COMMENTS ON THE RESPONSE OF Tc TO NONMAGNETIC IMPURITIES IN AN ANISOTROPIC SUPERCONDUCTOR

The statement under comment

A superconductor has the gap Δ(k) = Δ φ(k) on its Fermi surface, with φ real and dimensionless. Angle brackets denote the average over the Fermi surface. Nonmagnetic impurities scatter isotropically at the rate 1/τ, and Γ = ħ/τ. Then

ln(Tc0/Tc) = Ω [ψ(1/2 + x) − ψ(1/2)], x = Γ/(4πkTc), Ω = 1 − ⟨φ⟩²/⟨φ²⟩.

Here ψ is the digamma function, Tc0 the transition temperature without impurities and Tc the one with them.

The question

A superconducting metal line carries dilute nonmagnetic impurities. It is a model system with assumed values: Tc0 = 4 K, Γ = 0.1 meV, and φ = 1 + a with ⟨a⟩ = 0 and ⟨a²⟩ = 0.02. How does the drop D = Tc0 − Tc respond when one condition is changed and the others are held? The changes are:

(A) the impurity concentration is doubled;
(B) the anisotropy a(k) is doubled, or its sign is reversed;
(C) Tc0 is halved;
(D) the impurities scatter preferentially within regions of equal gap;
(E) the gap takes opposite signs on two halves of the Fermi surface;
(F) the concentration is doubled in a line that is already dirty.

Comment 1, on the premises

The pairing is weak-coupling, singlet and separable, proportional to φ(k)φ(k′). The density of states is constant. Scattering is elastic and weak, and the impurities act independently, so Γ is proportional to their concentration. They leave the pairing and the density of states unchanged. The pairing cutoff goes to infinity at fixed Tc0. The transition is continuous, so the gap equation may be linearised.

Comment 2, on "1/τ"

The rate 1/τ is the golden-rule rate at which the occupation of a state k decays. The amplitude decays at half that rate. Each Matsubara energy w = (2n + 1)πkT, with n ≥ 0, therefore becomes w + r with r = Γ/2. Division by 2πkT turns w into n + 1/2 and r into Γ/(4πkT), which is x. This is the origin of the 4π.

Comment 3, on why Ω appears

Let u(k) be the pair amplitude per unit Δ at energy w. Scattering removes amplitude from k and returns its average:

(w + r) u(k) = φ(k) + r⟨u⟩.

Averaging gives ⟨u⟩ = ⟨φ⟩/w, in which r has cancelled. Putting this back and projecting on φ gives

⟨φu⟩ = ⟨φ⟩²/w + (⟨φ²⟩ − ⟨φ⟩²)/(w + r).

The uniform part of the gap does not feel the impurities; the remainder does. The share of the remainder in ⟨φ²⟩ is Ω. For φ = 1 + a it is

Ω = ⟨a²⟩/(1 + ⟨a²⟩),

here 0.0196. It follows that Ω/(1 − Ω) = ⟨a²⟩, which is used in comment 12.

Comment 4, on the step to the digamma function

With a coupling constant λ the linearised gap equation is 1/λ = 2πkT Σ ⟨φu⟩, summed over n ≥ 0 up to the cutoff. The sum 2πkT Σ 1/w depends on T as −ln T once the cutoff is far above kT. Equating the clean equation at Tc0 to the alloy equation at Tc removes λ and the cutoff:

ln(Tc0/Tc) = Ω Σ [1/(n + 1/2) − 1/(n + 1/2 + x)].

This sum is ψ(1/2 + x) − ψ(1/2).

Comment 5, on solving an equation with Tc on both sides

Define q = xψ′(1/2 + x). Since ψ′(1/2 + x) = Σ 1/(n + 1/2 + x)² and 1/v² is convex, each term is smaller than the integral of 1/v² over the unit interval centred on it. Hence ψ′(1/2 + x) < 1/x, and 0 < q < 1 for x > 0. Differentiating the result at fixed Ω and Tc0 gives

d ln Tc/d ln Γ = −Ωq/(1 − Ωq).

The denominator is positive, so for Ω > 0 more scattering lowers Tc. The same bound makes ln(Tc0/Tc) − Ω[ψ(1/2 + x) − ψ(1/2)] a strictly falling function of Tc at fixed Γ, so there is at most one positive solution.

Comment 6, on the initial slope and its first correction

Let y = Γ/(4πkTc0), which contains Tc0 where x contains Tc. With ψ′(1/2) = π²/2 and ψ″(1/2) = −14ζ(3), expansion of both sides gives

D/Tc0 = Ω(π²/2) y + Ω[Ωπ⁴/8 − 7ζ(3)] y² + O(y³).

The first term is kD = πΩΓ/8. It does not contain Tc0. The second term has a negative part, from the flattening of ψ, and a positive part, from the rise of x as Tc falls less the curvature of the logarithm on the left side. The two parts balance at Ω = 56ζ(3)/π⁴ = 0.691. Below this value the drop initially grows more slowly than Γ; above it, faster.

For the model line the first term gives D = 0.00894 K. The full equation gives D = 0.00861 K. The latter is the reference for changes A to E.

Comment 7, on change A: twice the impurities

Reasoning. Γ doubles, so to first order D doubles. Since Ω lies below the balance value, the second-order term is negative and the factor should be less than 2.

Calculation. The full equation gives D = 0.0166 K, larger than the reference by the factor 1.93. Tc falls by a further 0.00800 K.

Comment 8, on change B: twice the anisotropy

Reasoning. The result contains a(k) through ⟨a²⟩ alone. Reversing the sign of a therefore changes nothing: regions of large and small gap exchange roles. Doubling a multiplies ⟨a²⟩ by 4, but the norm 1 + ⟨a²⟩ grows too, so Ω grows by a smaller factor. Tc should fall, with D increased by somewhat less than 4.

Calculation. Ω becomes 0.0741, a factor 3.78. The full equation gives D = 0.0326 K, a factor 3.79.

Comment 9, on change C: half the clean transition temperature

Reasoning. Tc itself falls because Tc0 does; the question concerns the drop caused by the impurities. Its first-order term is independent of Tc0, so D should stay nearly the same in kelvin and nearly double as a fraction of Tc0. The second-order term in D is proportional to 1/Tc0 and negative here, so D should shrink slightly.

Calculation. No new equation has to be solved. The ratio Tc/Tc0 depends on Ω and Γ/(kTc0), and halving Tc0 changes that ratio of energies exactly as doubling Γ does. The fractional drop is that of change A, and D is half of the value found there: 0.00830 K, against the reference of 0.00861 K.

Comment 10, on change D: scattering that respects the gap regions

Reasoning. Let the gap take two values, φ = 1 ± √⟨a²⟩, on equal halves of the Fermi surface. An electron scattered within its own half meets the same gap, and such an event averages nothing. If the total rate is kept but crossings between the halves become rarer, D must decrease.

Calculation. Multiply the isotropic probability by 1 + b for scattering within a half and by 1 − b for crossing. The total rate is still 1/τ. The uniform part of u obeys the same equation as before. The part that is opposite on the two halves now gets back a share b of what it loses:

(w + r) u₁ = a + r b u₁, so u₁ = a/[w + (1 − b) r].

Thus Γ is replaced by (1 − b)Γ in the final formula. For an assumed b = 0.5 the drop is D = 0.00438 K, which is 0.509 of the reference. The first-order factor is 0.500; the ratio lies above it because a smaller Γ also means a smaller negative correction. At b = 1 crossings cease and D = 0, although the electrons still scatter.

Comment 11, on change E: a gap without an average

Reasoning. Let φ = +1 on one half and −1 on the other, with isotropic scattering and the same Tc0. Then ⟨φ⟩ = 0 and Ω = 1: no part of the gap is protected. To first order D grows by 1/Ω of the original line, a factor 51. The second-order term is now positive, whereas it was negative before, so the factor should be larger still.

Calculation. The full equation gives D = 0.464 K, a factor 54.0.

Here Tc can reach zero. For large x, ψ(1/2 + x) = ln x + 1/(24x²) + …, and ψ(1/2) = −γ − ln 4 with Euler's constant γ. At Ω = 1 the terms ln Tc on the two sides cancel. What remains as Tc → 0 fixes the scattering strength:

Γc = π e^(−γ) kTc0 = 1.76 kTc0,

which is 0.608 meV for the model. Keeping the next term shows how Tc vanishes as Γ approaches Γc from below:

(kTc)² ≈ [3Γ²/(2π²)] ln(Γc/Γ).

Comment 12, on change F: doubling the impurities in a dirty line

Reasoning. Return to φ = 1 + a and start from an assumed Γ = 10 meV. By the large-x form of ψ in comment 11, the right side of the result now grows as Ω ln x, no longer in proportion to x. Further scattering should still lower Tc, but by far less than the initial slope suggests.

Calculation. For Ω < 1 the terms ln Tc do not cancel. With the large-x form of ψ they combine into

Tc/Tc0 ≈ (Γc/Γ)^⟨a²⟩,

where Γc is the energy defined in comment 11 and the exponent is Ω/(1 − Ω). Doubling Γ multiplies Tc by 2^(−⟨a²⟩), a reduction of 1.38 percent. The full equation gives D = 0.218 K before doubling and 0.270 K after it, so Tc falls by 0.0517 K. The initial slope would have predicted a further fall of 0.894 K.

The power law also shows why Tc stays positive for Ω < 1. As Tc → 0 at fixed Γ, the left side of the result grows as ln(1/Tc) and the right side as Ω ln(1/Tc). The left side wins near zero, the right side is larger at Tc = Tc0, and a solution lies between them for every finite Γ > 0. The uniform part of the gap, which comment 3 found to be independent of r, sustains the transition.

The scattering strength Γ is varied on a logarithmic axis, with Tc0 held at 4 K and isotropic scattering, and the drop D is plotted for the model line, for the line with doubled anisotropy (⟨a²⟩ = 0.080) and for the gap without an average. In the model line D follows the first-order term πΩΓ/(8k) at weak scattering and flattens far below it in the dirty line. For ⟨φ⟩ = 0 the drop reaches the whole of Tc0 at Γc, while both lines with φ = 1 + a remain superconducting beyond it.

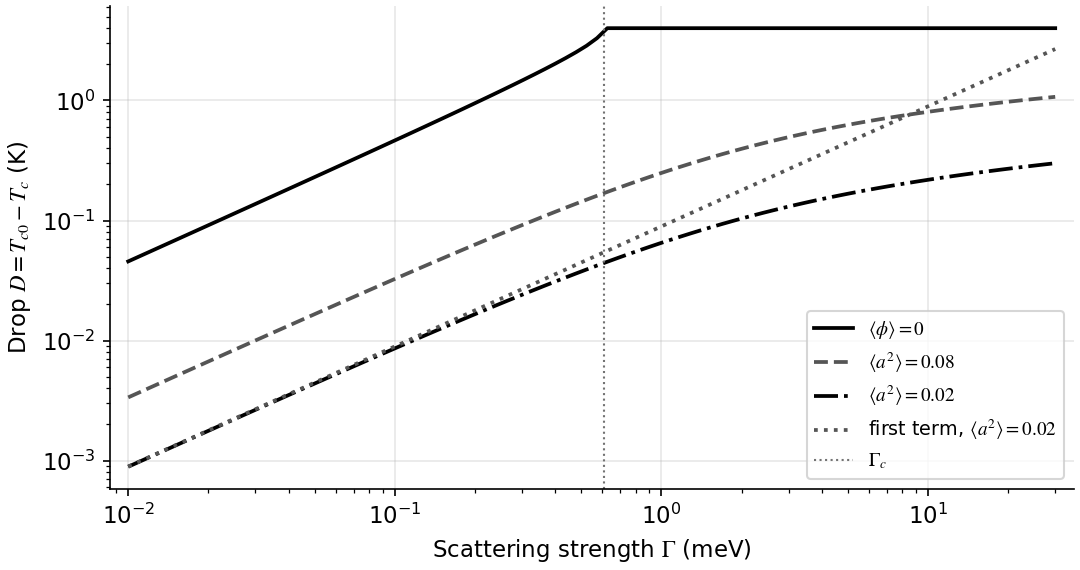

